# Generation transient of a thin-film MOSFET after the back gate is pulsed into accumulation

## Statement

An n-channel MOSFET has a fully depleted p-type film of thickness $t_{si}$, an inverted front surface and a back gate. At time $t=0$ the back-gate voltage steps down by $\Delta V>0$, from the onset of back accumulation into the accumulation range. The holes that accumulation requires are missing, so the back surface goes into deep depletion and the drain current drops. Thermal generation supplies the holes. While it does so, the back surface potential and the linear-region drain current rise as

$$\frac{d\psi_{s2}}{dt}=\frac{q n_i\left(t_{si}/\tau_g+s\right)}{C_{si}+C_{ox2}},\qquad
\frac{dI_D}{dt}=\mu\frac{W}{L}V_D\,\frac{C_{si}}{C_{si}+C_{ox2}}\;q n_i\left(\frac{t_{si}}{\tau_g}+s\right).$$

For constant $s$ the ramp is straight. It starts from a current deficit $\Delta I$ and ends after a time $t_r$:

$$\Delta I=\mu\frac{W}{L}V_D\,\frac{C_{si}C_{ox2}}{C_{si}+C_{ox2}}\,\Delta V,\qquad
t_r=\frac{C_{ox2}\,\Delta V}{q n_i\left(t_{si}/\tau_g+s\right)}.$$

Here $C_{si}=\varepsilon_s/t_{si}$ is the film capacitance and $C_{ox2}$ the back-oxide capacitance, both per area. The generation lifetime $\tau_g$ and the surface generation velocity $s$ are defined in step 4.

## Conventions and premises

The coordinate $x$ runs from the front interface ($x=0$) to the back interface ($x=t_{si}$). The potential $\psi(x)$ has a fixed reference, with surface values $\psi_{s1}$ and $\psi_{s2}$. The symbols $V'_{G1}$ and $V'_{G2}$ denote gate voltages minus the respective flat-band voltages. All charges are per area, and $q>0$.

1. The problem is one-dimensional. The film has uniform acceptor density $N_A$ and is fully depleted between its surfaces.
2. Mobile carriers that matter for the electrostatics sit in two sheets of zero thickness: electrons of charge $Q_n<0$ at the front and holes of charge $Q_p\ge 0$ at the back. Fixed and trapped interface charges stay constant.
3. Strong inversion pins $\psi_{s1}$. Source and drain exchange electrons with the channel fast enough for the front sheet to follow the electrostatics at every instant.
4. In equilibrium, back accumulation pins $\psi_{s2}$ at a value $\psi_{acc}$. Before the step the back gate is at the onset of accumulation, where $\psi_{s2}=\psi_{acc}$ and $Q_p=0$.
5. Holes come from thermal generation in the film and at the back interface. There is no tunnelling, impact ionisation, junction leakage or hole loss to the contacts, and the electron-covered front interface does not generate.
6. The potential satisfies $\psi_{s1}-\psi_{acc}>qN_At_{si}^2/(2\varepsilon_s)$.
7. The drain voltage $V_D$ is constant and small enough for the channel charge to be uniform along the channel. The mobility $\mu$ is constant. $I_D$ means the conduction current of the channel, without charging currents.

## Proof

### Step 1: potential in the film

Poisson's equation for the depleted film is $\psi''=qN_A/\varepsilon_s$. With the two surface values as boundary conditions, its solution is

$$\psi(x)=\psi_{s1}+(\psi_{s2}-\psi_{s1})\frac{x}{t_{si}}-\frac{qN_A}{2\varepsilon_s}\,x\,(t_{si}-x).$$

The slopes at the two surfaces follow by differentiation:

$$\varepsilon_s\psi'(0)=C_{si}(\psi_{s2}-\psi_{s1})-\tfrac12 qN_At_{si},\qquad
\varepsilon_s\psi'(t_{si})=C_{si}(\psi_{s2}-\psi_{s1})+\tfrac12 qN_At_{si}.$$

Since $\psi''>0$, the slope is largest at $x=t_{si}$. Premise 6 makes it negative there for every $\psi_{s2}\le\psi_{acc}$, and hence negative throughout the film. The field therefore drives generated holes to the back and generated electrons to the front.

### Step 2: the back interface

The displacement in the $+x$ direction is $-C_{ox2}(V'_{G2}-\psi_{s2})$ in the back oxide and $-\varepsilon_s\psi'(t_{si})$ in the adjacent film. By Gauss's law, the first minus the second equals the sheet charge:

$$Q_p=-C_{ox2}(V'_{G2}-\psi_{s2})+C_{si}(\psi_{s2}-\psi_{s1})+\tfrac12 qN_At_{si}.$$

Solving for the back surface potential gives

$$\psi_{s2}=\frac{C_{ox2}V'_{G2}+C_{si}\psi_{s1}-\tfrac12 qN_At_{si}+Q_p}{C_{si}+C_{ox2}}.$$

Now subtract the same relation at the onset of accumulation, where $Q_p=0$ and $\psi_{s2}=\psi_{acc}$. After the step the gate voltage is lower by $\Delta V$, while $\psi_{s1}$ and $N_A$ are unchanged, so

$$(C_{si}+C_{ox2})(\psi_{s2}-\psi_{acc})=Q_p-C_{ox2}\Delta V.$$

Immediately after the step $Q_p$ is still zero, and

$$\psi_{s2}(0^+)=\psi_{acc}-\frac{C_{ox2}}{C_{si}+C_{ox2}}\,\Delta V.$$

This potential lies below the accumulation value: the back is in deep depletion. The deficit vanishes when $Q_p=C_{ox2}\Delta V$. At constant gate voltages,

$$\frac{d\psi_{s2}}{dt}=\frac{1}{C_{si}+C_{ox2}}\frac{dQ_p}{dt}.$$

### Step 3: the front channel

Gauss's law at the front interface, with displacement $C_{ox1}(V'_{G1}-\psi_{s1})$ in the front oxide, gives

$$|Q_n|=C_{ox1}(V'_{G1}-\psi_{s1})-C_{si}(\psi_{s1}-\psi_{s2})-\tfrac12 qN_At_{si}.$$

With $V'_{G1}$ and $\psi_{s1}$ constant,

$$\frac{d|Q_n|}{dt}=C_{si}\frac{d\psi_{s2}}{dt}=\frac{C_{si}}{C_{si}+C_{ox2}}\frac{dQ_p}{dt}.$$

The channel thus keeps the fraction $C_{si}/(C_{si}+C_{ox2})$ of the generated electron charge. The remaining fraction leaves through source and drain and balances the change of charge on the back gate.

### Step 4: the supply of holes

For one trap level in quasi-steady occupation, the Shockley–Read–Hall net generation rate per volume is

$$g=\frac{n_i^2-np}{\tau_p(n+n_1)+\tau_n(p+p_1)},\qquad n_1p_1=n_i^2.$$

Between the carrier sheets, $n$ and $p$ are taken to be so small that their zero-density limit applies:

$$g=\frac{n_i}{\tau_g},\qquad \tau_g=\frac{\tau_pn_1+\tau_np_1}{n_i}.$$

This rate does not depend on the carrier densities, so it stays constant during the transient. Integration over the film gives $n_it_{si}/\tau_g$ per area.

The back interface adds $n_is$ per area, which defines $s$. For one interface-trap level with capture velocities $s_n$ and $s_p$, electron density $n_s\to0$ and hole density $p_s$ at the interface, the surface form of the same law is

$$n_is=\frac{n_i^2}{n_1/s_p+(p_s+p_1)/s_n}.$$

Let $s_0$ be the value of $s$ at $p_s=0$. Then

$$s=\frac{s_0}{1+s_0p_s/(s_nn_i)},\qquad 0<s\le s_0.$$

Each generated hole reaches the back sheet, hence

$$\frac{dQ_p}{dt}=qn_i\left(\frac{t_{si}}{\tau_g}+s\right).$$

Insertion into step 2 proves the stated rate of $\psi_{s2}$.

### Step 5: the drain current

Under premise 7 the channel current is $I_D=\mu(W/L)|Q_n|V_D$. Differentiation, with the results of steps 3 and 4, gives the stated $dI_D/dt$.

The initial deficit follows from the drop of $\psi_{s2}$ in step 2, because the channel charge falls by $C_{si}$ times that drop. This gives $\Delta I$. The required hole charge $C_{ox2}\Delta V$ divided by a constant supply rate gives $t_r$. At that moment $\psi_{s2}$ is back at $\psi_{acc}$, and the channel charge and current have their values from before the step. $\blacksquare$

## Consequences and range of validity

**Film capacitance.** $C_{si}$ enters the slope and the deficit by the same factor, so it cancels in $t_r=\Delta I/(dI_D/dt)$.

**Varying surface generation.** As holes cover the back interface, $s$ can fall from $s_0$ towards zero. The slope then lies between its values for $s=0$ and $s=s_0$. Since the required hole charge is fixed, the recovery time lies between the corresponding values of $t_r$.

**Carriers inside the film.** Any non-zero $n$ or $p$ lowers the numerator of $g$ or raises its denominator. If the zero-density premise fails in part of the film, the other premises being kept, the formula with $s=s_0$ is an upper bound for the slope, and its $t_r$ is a lower bound for the recovery time. The same holds when net generation declines on the approach to equilibrium.

## Numerical illustration: a germanium film

The film has $t_{si}=$ 50 nm and $\tau_g=$ 100 ns at 300 K. Compiled values for germanium are a band gap of 0.66 eV (Wing 2021) and a static dielectric constant of 16.2 (Ioffe Institute).

The remaining parameters are assumed and define a model device:

- effective densities of states $N_c=$ 10¹⁹ cm⁻³ and $N_v=$ 5 × 10¹⁸ cm⁻³, and acceptor density $N_A=$ 10¹⁶ cm⁻³;
- a back oxide of thickness 100 nm and relative permittivity 3.9;
- $\psi_{s1}-\psi_{acc}=$ 0.5 V and a back-gate step $\Delta V=$ 3 V;
- $\mu=$ 500 cm²/(V s), $W/L=$ 10 and $V_D=$ 50.0 mV;
- an electron density of 4 × 10¹² cm⁻² in the channel before the step, and $s_0=$ 10 cm/s.

For non-degenerate carriers, $n_i=\sqrt{N_cN_v}\,\exp[-E_g/(2k_BT)]=$ 2.02 × 10¹³ cm⁻³. The capacitances are $C_{si}=$ 287 nF/cm² and $C_{ox2}=$ 34.5 nF/cm².

Premise 6 is met, since $qN_At_{si}^2/(2\varepsilon_s)=$ 14.0 mV is smaller than $\psi_{s1}-\psi_{acc}$.

The step lowers $\psi_{s2}$ by 0.322 V. The drain current falls from 160 µA by $\Delta I=$ 23.1 µA, to 137 µA. The film term of the generation velocity is $t_{si}/\tau_g=$ 50.0 cm/s.

| Quantity | $s=s_0$ | $s=0$ |
|---|---|---|
| $d\psi_{s2}/dt$ (V/s) | 605 | 504 |
| $dI_D/dt$ (mA/s) | 43.4 | 36.1 |
| $t_r$ (ms) | 0.533 | 0.640 |

Under the stated premises, with $s$ anywhere between zero and $s_0$ during the transient, the model device recovers its drain current within 0.533 to 0.640 ms.

The drain current $I_D$ is plotted against the time $t$ after the back-gate step for constant $s=s_0=$ 10 cm/s and for $s=0$, with $t_{si}=$ 50 nm, $\tau_g=$ 100 ns, $T=$ 300 K and $\Delta V=$ 3 V held fixed. Both ramps are straight and start from the same deficit, but the one with surface generation is steeper and reaches the current from before the step earlier.

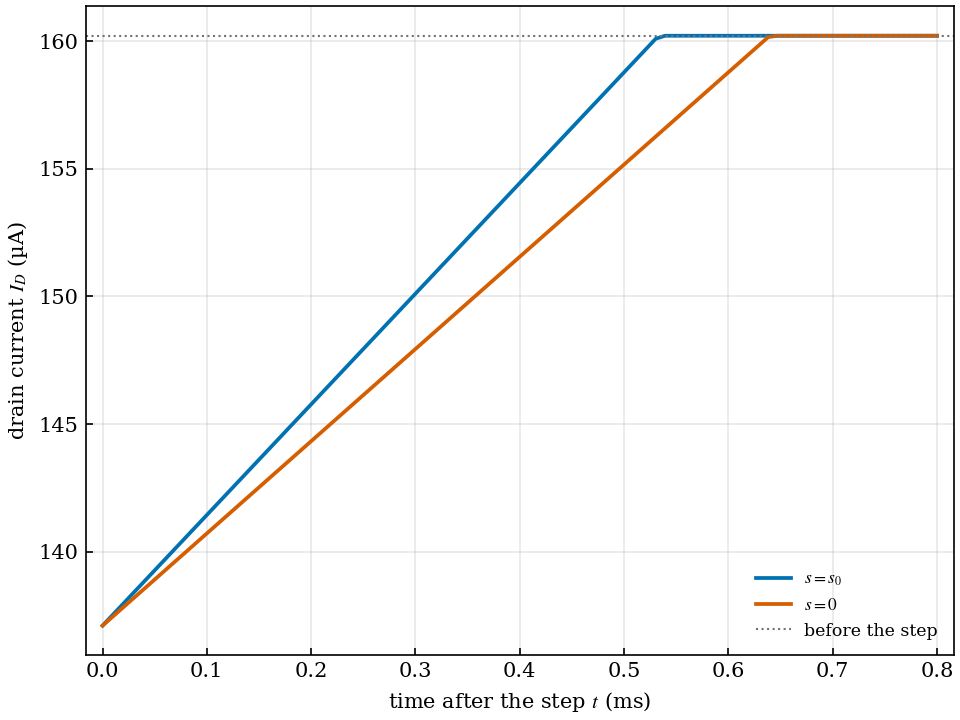

